# Charge left under the gate after lateral diffusion in a continuous nitride

## Problem

Consider a three-dimensional charge-trap string whose storage nitride is one continuous tube running past all the gates. Electrons stored under one gate can leave that cell by moving along the tube, without crossing the tunnel oxide or the blocking oxide. One cell, with a gate length of 25 nm, is programmed and then stored at room temperature, 300 K.

The near-stoichiometric nitride is represented by a model medium with a single assumed diffusivity at this temperature. Every numerical result below belongs to this model and its assumed parameters.

### Data

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Gate length | $L$ | 25 nm | given |
| Storage temperature | $T$ | 300 K | given |
| Required retention time | $t_r$ | 10 yr | given |
| Allowed loss from under the gate | $\ell_b$ | 20 % | given |
| Diffusivity of the stored electrons at $T$ | $D$ | 10⁻²¹ cm²/s | assumed |
| Inner radius of the nitride tube | $r_1$ | 35 nm | assumed |
| Nitride thickness | $d$ | 6 nm | assumed |
| Initial electron density under the gate | $n_0$ | 10¹⁹ cm⁻³ | assumed |
| Initial threshold shift | $\Delta V_0$ | 2 V | assumed |
| Gap between adjacent gates | $g$ | 20 nm | assumed |

One year (yr) is taken as 365.25 days, or 3.16 × 10⁷ s.

### Premises

1. The tube has a constant cross-section and is unbounded in both directions. The coordinate $x$ runs along its axis, and the gate covers $-L/2 \le x \le L/2$.
2. The stored electrons are described by a continuous mean number density $n$ with particle flux $-D\nabla n$. The diffusivity is independent of position, time and density. The model contains no drift term, either from the gate voltages or from the field of the stored charge.
3. No electrons cross the inner or outer wall of the tube, and none are created or removed inside it.
4. At $t=0$ the density equals $n_0$ under the programmed gate and zero elsewhere.
5. The threshold shift of a cell is proportional to the number $N(t)$ of electrons under its gate: $\Delta V_T(t)=\Delta V_0\,N(t)/N_0$, where $N_0$ is the number in a freshly programmed cell.

### Tasks

- **(a)** Find the distribution of the electrons along the tube at time $t$.
- **(b)** Derive the fraction $F=N/N_0$ left under the gate.
- **(c)** Derive the early-time law for the loss $\ell=1-F$, with a bound on its error, and find the late-time behaviour of $F$.
- **(d)** Evaluate the remaining fraction, the electron number and the threshold shift after 1, 10, 100 and 1000 yr.
- **(e)** Find when the allowed loss is reached and when half of the charge is left. Find the largest diffusivity, and separately the shortest gate, that meet the retention requirement.
- **(f)** Repeat the retention calculation with the two adjacent cells programmed to the same level at $t=0$.

## Solution

### (a) The distribution along the tube

Conservation of electrons and the flux law of premise 2 give $\partial n/\partial t=D\nabla^2 n$. Define the line density $\lambda(x,t)$, the number of electrons per unit length, as the integral of $n$ over the cross-section of the tube. When the diffusion equation is integrated over that cross-section, the divergence theorem turns the transverse part of the Laplacian into the flux through the two walls, which is zero by premise 3. What remains is one-dimensional:

$$
\frac{\partial\lambda}{\partial t}=D\,\frac{\partial^2\lambda}{\partial x^2}. \tag{1}
$$

The initial condition is a box of height $\lambda_0=n_0A$ and width $L$, where $A=\pi\left[(r_1+d)^2-r_1^2\right]$ is the area of the cross-section. The box holds $N_0=\lambda_0L$ electrons.

We define the diffusion length as

$$
s=\sqrt{Dt}
$$

and introduce the kernel

$$
K(z,t)=\frac{1}{2\sqrt{\pi}\,s}\exp\left(-\frac{z^2}{4s^2}\right). \tag{2}
$$

Differentiation shows that $\partial K/\partial t$ and $D\,\partial^2K/\partial z^2$ both equal $\left[z^2/(4s^2)-1/2\right]K/t$, so $K$ solves Eq. (1). Its integral over $z$ is 1 and its variance is $2s^2$, so it contracts to a unit point source as $t\to0$. With this convention the root-mean-square displacement of an electron along the tube is $\sqrt2\,s$.

Equation (1) is linear, and its bounded solution is the sum of the point sources that make up the initial box:

$$
\lambda(x,t)=\lambda_0\int_{-L/2}^{L/2}K(x-x',t)\,dx'.
$$

Substitute $w=(x'-x)/(2s)$. The integrand becomes $e^{-w^2}/\sqrt\pi$, and the limits become $-(L/2+x)/(2s)$ and $(L/2-x)/(2s)$. With the error function $\operatorname{erf}w=(2/\sqrt\pi)\int_0^w e^{-v^2}dv$, which is odd, the result is

$$
\lambda(x,t)=\frac{\lambda_0}{2}\left[\operatorname{erf}\frac{L/2-x}{2s}+\operatorname{erf}\frac{L/2+x}{2s}\right]. \tag{3}
$$

Because $K$ has unit area, the whole tube holds $N_0$ electrons at every time. The word "loss" below therefore means transfer to the nitride outside the gate.

### (b) The fraction under the gate

The fraction left under the gate is

$$
F=\frac{1}{\lambda_0L}\int_{-L/2}^{L/2}\lambda(x,t)\,dx.
$$

Put $y=L/2-x$ in the first term of Eq. (3) and $y=L/2+x$ in the second. In both cases $y$ covers the interval from 0 to $L$, so the two terms contribute equally and cancel the factor $1/2$:

$$
F=\frac1L\int_0^L\operatorname{erf}\frac{y}{2s}\,dy=\frac1u\int_0^u\operatorname{erf}w\,dw,
\qquad u\equiv\frac{L}{2s}. \tag{4}
$$

The gate length, the diffusivity and the time thus enter through the single dimensionless number $u$, which falls from infinity towards zero as time passes. The initial density and the cross-section have dropped out.

Integration by parts gives

$$
\int_0^u\operatorname{erf}w\,dw=u\operatorname{erf}u-\frac{2}{\sqrt\pi}\int_0^u w\,e^{-w^2}dw=u\operatorname{erf}u-\frac{1-e^{-u^2}}{\sqrt\pi}.
$$

Dividing by $u$ and restoring the original variables, we obtain, under premises 1 to 4,

$$
\boxed{F=\operatorname{erf}\left(\frac{L}{2s}\right)-\frac{2s}{L\sqrt\pi}\left[1-\exp\left(-\frac{L^2}{4s^2}\right)\right]} \tag{5}
$$

By Eq. (4), $F$ is the mean of $\operatorname{erf}w$ between 0 and $u$. It therefore tends to 1 as $t\to0$ and to 0 as $t\to\infty$. Its derivative is

$$
\frac{dF}{du}=\frac{1-e^{-u^2}}{\sqrt\pi\,u^2}>0, \tag{6}
$$

so $F$ falls steadily with time and passes once through each value between 1 and 0.

The rate of loss follows from the electron current at the gate edges. Differentiating Eq. (3) gives the number of electrons per unit time that cross $x=L/2$ outwards:

$$
J=-D\left.\frac{\partial\lambda}{\partial x}\right|_{x=L/2}=\frac{\lambda_0D}{2\sqrt\pi\,s}\left(1-e^{-u^2}\right). \tag{7}
$$

By symmetry the same number leaves through the other edge. Equation (6) with $du/dt=-u/(2t)$ gives $N_0\,dF/dt=-2J$, so Eq. (5) agrees with the balance of electrons at the edges.

### (c) Early and late times

**Early times.** Define $\operatorname{erfc}w=1-\operatorname{erf}w$ and its integral

$$
\operatorname{ierfc}u=\int_u^\infty\operatorname{erfc}w\,dw=\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u, \tag{8}
$$

for which $\operatorname{ierfc}0=1/\sqrt\pi$. Equation (4) then gives the loss as

$$
\ell=\frac1u\int_0^u\operatorname{erfc}w\,dw=\frac{1-\delta}{\sqrt\pi\,u},
\qquad \delta\equiv\sqrt\pi\operatorname{ierfc}u. \tag{9}
$$

As $t\to0$, $u$ grows without bound and $\delta$ vanishes. The early loss is therefore

$$
\boxed{\ell_e=\frac{1}{\sqrt\pi\,u}=\frac2L\sqrt{\frac{Dt}{\pi}}} \tag{10}
$$

In this limit the number of electrons lost is $N_0\ell_e=2\lambda_0s/\sqrt\pi$, which does not contain $L$. Each of the two edges releases the contents of a slice of length $s/\sqrt\pi$. The factor $1/L$ in Eq. (10) arises because this number is divided by the initial content $\lambda_0L$.

**Error of the early law.** Since $\ell=\ell_e(1-\delta)$ and $\delta$ is positive, Eq. (10) overestimates the loss at every $t>0$. To bound $\delta$, insert the factor $v/w\ge1$ into the integral that defines the complementary error function. For $w\ge u>0$,

$$
\operatorname{erfc}w<\frac{2}{\sqrt\pi}\int_w^\infty\frac vw\,e^{-v^2}dv=\frac{e^{-w^2}}{\sqrt\pi\,w}\le\frac{w\,e^{-w^2}}{\sqrt\pi\,u^2}.
$$

Integrating over $w$ from $u$ to infinity gives

$$
0<\delta<\frac{e^{-u^2}}{2u^2}. \tag{11}
$$

The bound decreases as $u$ increases. For $u\ge2$, that is for $s\le L/4$ or $t\le L^2/(16D)$, the loss lies below $\ell_e$ by less than $e^{-4}/8$ of $\ell_e$, or 0.229 %.

**Late times.** For $u>0$ the exponential satisfies $u^2-u^4/2<1-e^{-u^2}<u^2$. Insert these inequalities into Eq. (6) and integrate from $u=0$, where $F=0$:

$$
\frac{u}{\sqrt\pi}\left(1-\frac{u^2}{6}\right)<F<\frac{u}{\sqrt\pi}=\frac{L}{2\sqrt{\pi Dt}}. \tag{12}
$$

The ratio of the two bounds tends to 1 as $u\to0$, so the remaining fraction decays as $t^{-1/2}$ at late times. The upper bound equals $L\,K(0,t)$, the peak height of a spreading point source multiplied by the gate length.

### (d) Numbers for the 25 nm gate

**Initial state.** The geometry and the initial density give

- $A=\pi\left[(r_1+d)^2-r_1^2\right]$ = 1433 nm²,
- $\lambda_0=n_0A$ = 0.0100 nm⁻³ × 1433 nm² = 14.33 nm⁻¹,
- $N_0=\lambda_0L$ = 14.33 nm⁻¹ × 25 nm = 358 electrons.

In units suited to the cell, the diffusivity is $D$ = 1.00 × 10⁻⁷ nm²/s = 3.156 nm²/yr. The range $u\ge2$ of part (c) extends to $L^2/(16D)$ = 12.4 yr, so it includes the required retention time.

**At the retention time.** With $t=t_r$,

- $Dt$ = 3.156 nm²/yr × 10 yr = 31.56 nm²,
- $s=\sqrt{Dt}$ = 5.618 nm,
- $u=L/(2s)$ = 25 nm / (2 × 5.618 nm) = 2.225.

The lengths cancel in $u$, and the two terms of Eq. (5) are pure numbers:

$F$ = 0.99835 − 0.25176 = 0.74659.

The loss is 25.34 %, and the early law, Eq. (10), gives 25.36 %. Their relative difference is $\delta$ = 5.65 × 10⁻⁴, below the bound of 7.14 × 10⁻⁴ from Eq. (11).

The mean number of electrons under the gate has fallen by 90.8. By premise 5 the threshold shift has dropped by 2 V × 0.2534 = 0.507 V. According to Eq. (7), electrons are still leaving at the rate $2J$ = 4.51 per year.

Equation (3) locates the depletion. At the centre of the gate $\lambda/\lambda_0=\operatorname{erf}(u/2)$ = 0.884, while at either edge $\lambda/\lambda_0=\tfrac12\operatorname{erf}u$ = 0.499.

**At all four times.** The same steps give the following values, with $F$ from Eq. (5) and $\ell_e$ from Eq. (10).

| $t$ (yr) | $s$ (nm) | $u$ | $F$ | $\ell$ (%) | $\ell_e$ (%) | $N$ | $\Delta V_T$ (V) |
|---|---|---|---|---|---|---|---|
| 1 | 1.78 | 7.04 | 0.920 | 8.02 | 8.02 | 329 | 1.84 |
| 10 | 5.62 | 2.23 | 0.747 | 25.3 | 25.4 | 267 | 1.49 |
| 100 | 17.8 | 0.704 | 0.367 | 63.3 | 80.2 | 132 | 0.734 |
| 1000 | 56.2 | 0.223 | 0.125 | 87.5 | 254 | 44.6 | 0.249 |

Between the first two rows the time grows tenfold and the loss grows by a factor of 3.160, compared with $\sqrt{10}$ = 3.162 for the square-root law. The last two rows have $u<2$ and lie outside the range set for the early law in part (c). In the last row $\ell_e$ exceeds the whole stored charge, whereas the late-time bounds of Eq. (12) place $F$ between 0.1245 and 0.1255.

### (e) Retention time and design limits

By Eq. (6), a prescribed loss corresponds to a single value of $u$. Solving $u=L/(2\sqrt{Dt})$ for the time gives

$$
t=\frac{L^2}{4Du^2}. \tag{13}
$$

The time to reach any fixed fractional loss is therefore proportional to $L^2/D$, and halving the gate length divides it by four. Eliminating $u$ with Eq. (9) gives the equivalent form

$$
t=\frac{\pi\ell^2L^2}{4D\,(1-\delta)^2}. \tag{14}
$$

Setting $\delta=0$ in Eq. (14) yields the early-law estimate of this time. Because $0<\delta<1$, that estimate is a lower bound.

**Allowed loss.** The numerical root of $F(u)=1-\ell_b$ is $u_b$ = 2.821. Equation (13) gives

$t_b$ = (25 nm)² / (4 × 3.156 nm²/yr × 2.821²) = 6.22 yr.

The early-law estimate is 6.22 yr and falls short of $t_b$ by a relative amount of 3.8 × 10⁻⁵. Since $t_b<t_r$, the model cell does not meet the retention requirement.

**Half of the charge.** The root of $F(u)=1/2$ is $u_h$ = 1.040, which gives $t_h$ = 45.8 yr. Here the early-law estimate is 38.9 yr, too short by 15.1 %.

**Design limits.** The requirement is met when $u\ge u_b$ at $t=t_r$. At fixed gate length this means

$$
D\le D_{\max}=\frac{L^2}{4u_b^2\,t_r},
$$

with $D_{\max}$ = 1.96 nm²/yr = 6.22 × 10⁻²² cm²/s, which is 0.622 times the assumed diffusivity. At fixed diffusivity it means

$$
L\ge L_{\min}=2u_b\sqrt{Dt_r},
$$

with $L_{\min}$ = 2 × 2.821 × 5.618 nm = 31.7 nm. Neither limit contains $n_0$, so programming more electrons does not change the fractional loss in this model.

### (f) Programmed neighbours

The gate pitch is $p=L+g$ = 45 nm. Premise 4 is now replaced by three boxes of the same height, centred at $x=0$ and $x=\pm p$, with the rest of the tube empty. Equation (1) is linear, so each box spreads independently and the three profiles add.

Let $G$ be the fraction of one box that lies under an adjacent gate at time $t$. By mirror symmetry, the fraction that the central cell receives from one neighbour equals the fraction that it sends to that neighbour. To compute the latter, rewrite Eq. (3) as

$$
\lambda(x,t)=\frac{\lambda_0}{2}\left[\operatorname{erfc}\frac{x-L/2}{2s}-\operatorname{erfc}\frac{x+L/2}{2s}\right]
$$

and integrate from $x=p-L/2$ to $x=p+L/2$. The numerator of the first argument runs from $g$ to $p$, and that of the second from $p$ to $p+L$. By Eq. (8), each integral has the form

$$
\int_a^b\operatorname{erfc}\frac{z}{2s}\,dz=2s\left[\operatorname{ierfc}\frac{a}{2s}-\operatorname{ierfc}\frac{b}{2s}\right].
$$

Subtracting the second integral from the first and dividing by $N_0=\lambda_0L$ gives

$$
G=\frac sL\left[\operatorname{ierfc}\frac{g}{2s}-2\operatorname{ierfc}\frac{p}{2s}+\operatorname{ierfc}\frac{p+L}{2s}\right]. \tag{15}
$$

A programmed cell between two programmed neighbours thus holds $N_0(F+2G)$ electrons. An initially empty cell between the same neighbours holds $2N_0G$.

At the retention time the three arguments in Eq. (15) are 1.78, 4.01 and 6.23, and the prefactor is $s/L$ = 5.62 nm / 25 nm = 0.225. These give $G$ = 6.03 × 10⁻⁴. After 100 yr the arguments have fallen to 0.563, 1.27 and 1.97, and $G$ has risen to 0.0931. Premise 5 converts the electron numbers into threshold shifts.

| Central cell | Both neighbours | $\Delta V_T/\Delta V_0$ | $\Delta V_T$ at 10 yr (V) | $\Delta V_T$ at 100 yr (V) |
|---|---|---|---|---|
| programmed | empty | $F$ | 1.4932 | 0.734 |
| programmed | programmed | $F+2G$ | 1.4956 | 1.107 |
| empty | programmed | $2G$ | 0.0024 | 0.372 |

The threshold of a cell therefore depends on the data stored next to it. Programming both neighbours raises it by $2G\,\Delta V_0$, whatever the initial state of the cell itself. This amounts to 2.41 mV after 10 yr and 372 mV after 100 yr.

For a programmed cell, the neighbours replace 0.476 % of the lost electrons at the first of these times and 29.4 % at the second. The net loss at the retention time is $1-F-2G$ = 25.2 %. This still exceeds the allowed 20 %, so the model cell misses the requirement with programmed neighbours as well as with empty ones.

The losses with empty and with programmed neighbours both follow the square-root law of Eq. (10), a straight line on the logarithmic axes of the plot, and cross the allowed 20 % together after about 6.2 yr, before $t_r$. The curves show the loss against storage time for $L$ = 25 nm, $g$ = 20 nm and $D$ = 10⁻²¹ cm²/s. They separate only after some decades, when the early law overestimates the loss and programmed neighbours return an appreciable part of it.

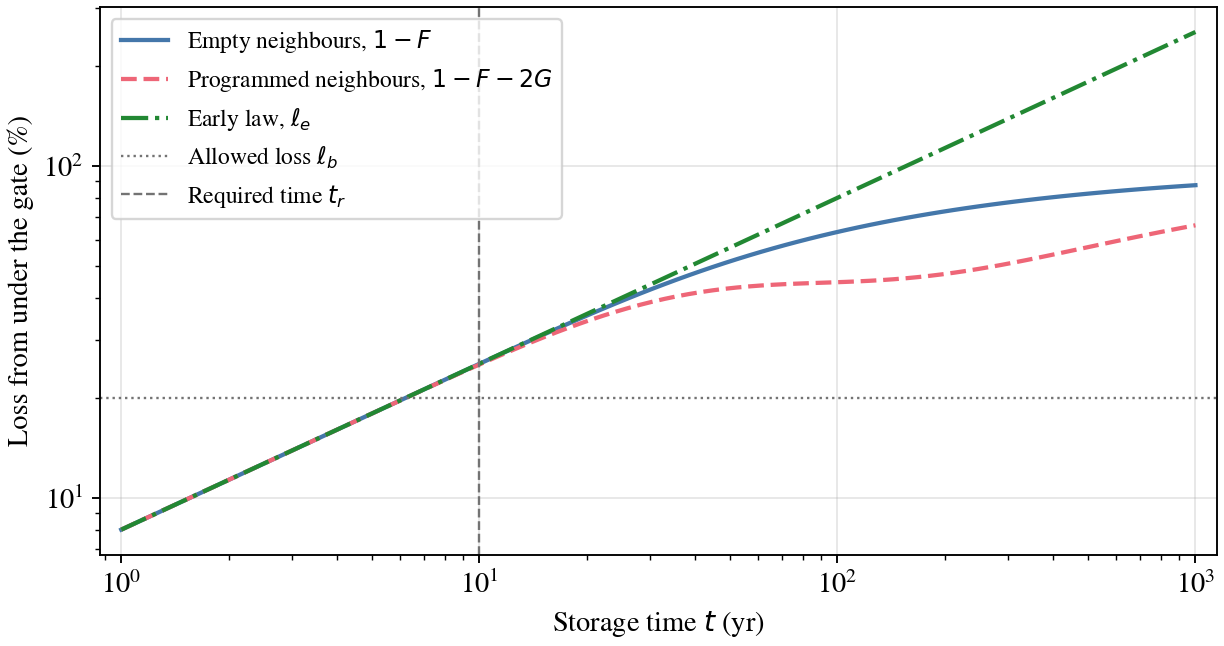

